**Lecturer:** Here is the problem. A cylindrical filament of oxygen vacancies, of radius $a$ = 10 nm, sits in TiO₂ at $T$ = 400 K. Normal to its axis, model the vacancies as hopping on a square lattice whose spacing is the rutile lattice constant $\ell$ = 4.59308 Å (compiled value at 295 K, Burdett 1987). The rate to each of the four neighbours is $\Gamma=\nu e^{-E/k_BT}$, with assumed values $\nu$ = 1.0 × 10¹³ s⁻¹ and $E$ = 1.2 eV. Assume an initial concentration $n_0$ = 5.0 × 10²⁰ cm⁻³ inside and zero outside. Assume also that the filament conducts while some part of its cross-section holds at least $n_c$ = 1.0 × 10²⁰ cm⁻³. Find its lifetime.

**Student:** What about electrodes, fields and traps?

**Lecturer:** Our premises are an infinitely long filament, an unbounded oxide, no field, and independent vacancies that are neither created, trapped nor destroyed. We also take the continuum limit. Expanding the net gain $\Gamma\sum_j(n_j-n)$ from the four neighbours to second order in $\ell$ gives

$$\frac{\partial n}{\partial t}=D\nabla^2n,\qquad D=\Gamma\ell^2 .$$

A point source in the plane spreads, at distance $\rho$, as

$$G(\rho,t)=\frac{e^{-\rho^2/4Dt}}{4\pi Dt},$$

which solves this equation and has unit integral. Adding the sources over the initial disc gives, on the axis,

$$n(0,t)=n_0\int_0^a G(\rho,t)\,2\pi\rho\,d\rho=n_0\left[1-e^{-a^2/4Dt}\right].$$

**Student:** Why the axis? A conducting ring might survive after the centre has emptied.

**Lecturer:** Check the slope at distance $r$ from the axis. Moving the observation point outward is equivalent to moving the disc the opposite way, so the derivative is an integral around the rim:

$$\frac{\partial n}{\partial r}=-\frac{n_0a}{4\pi Dt}\int_0^{2\pi}e^{-(r^2+a^2-2ar\cos\varphi)/4Dt}\cos\varphi\,d\varphi$$

$$=-\frac{n_0a}{2Dt}\,e^{-(r^2+a^2)/4Dt}\,I_1\!\left(\frac{ar}{2Dt}\right).$$

The modified Bessel function $I_1$ is positive for positive argument, so the concentration decreases outward at every $t>0$. The axis is the last place to fall below $n_c$.

**Student:** Then I set $n(0,t_f)=n_c$, which gives $e^{-a^2/4Dt_f}=1-n_c/n_0$ and

$$t_f=-\frac{a^2}{4D\ln(1-n_c/n_0)} .$$

But that looks negative.

**Lecturer:** For $0<n_c<n_0$ the logarithm is negative too. Now put in the numbers.

**Student:** With $k_BT$ = 34.47 meV:

- $\Gamma$ = 1.0 × 10¹³ s⁻¹ × exp(−34.81) = 0.00760 s⁻¹
- $D$ = (0.459 nm)² × 0.00760 s⁻¹ = 0.00160 nm²/s
- $\tau=a^2/4D$ = (10 nm)² / (4 × 0.00160 nm²/s) = 1.56 × 10⁴ s

Why not simply call this diffusion time $\tau$ the lifetime?

**Lecturer:** At $t=\tau$ the axis still holds $n_0(1-e^{-1})$ = 3.16 × 10²⁰ cm⁻³, above the threshold. With $n_c/n_0$ = 0.20, we have $-\ln(1-n_c/n_0)$ = 0.223, so

$t_f$ = 1.56 × 10⁴ s / 0.223 = **6.99 × 10⁴ s, or 19.4 hours.**

**Student:** I wouldn't quote that as the retention time of TiO₂. We assumed the barrier.

**Lecturer:** Right, it is the model's lifetime. At fixed $n_c/n_0$, $\nu$ and $\ell$, the formula gives $t_f\propto a^2e^{E/k_BT}$. Doubling the radius multiplies the lifetime by four, while raising the barrier by 0.1 eV at this temperature multiplies it by 18.2, to 353 hours.

How long does the axis stay above the threshold? The plot follows $n(0,t)$ at $T$ = 400 K for our filament, with $a$ = 10 nm and $E$ = 1.2 eV: it is still well above $n_c$ at $t=\tau$ and crosses it at $t_f$ = 6.99 × 10⁴ s. Doubling the radius or raising the barrier by 0.1 eV shifts the curve along the logarithmic time axis without changing its shape, delaying the crossing by a factor of four or 18.2, respectively.

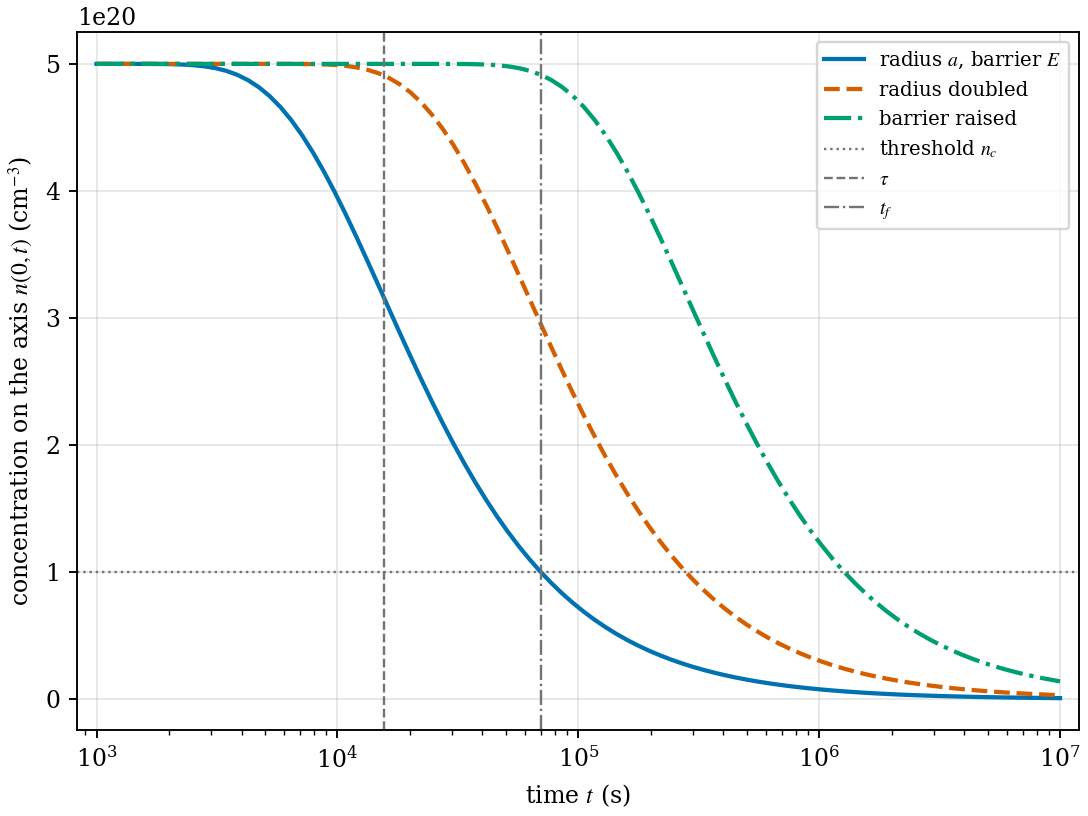

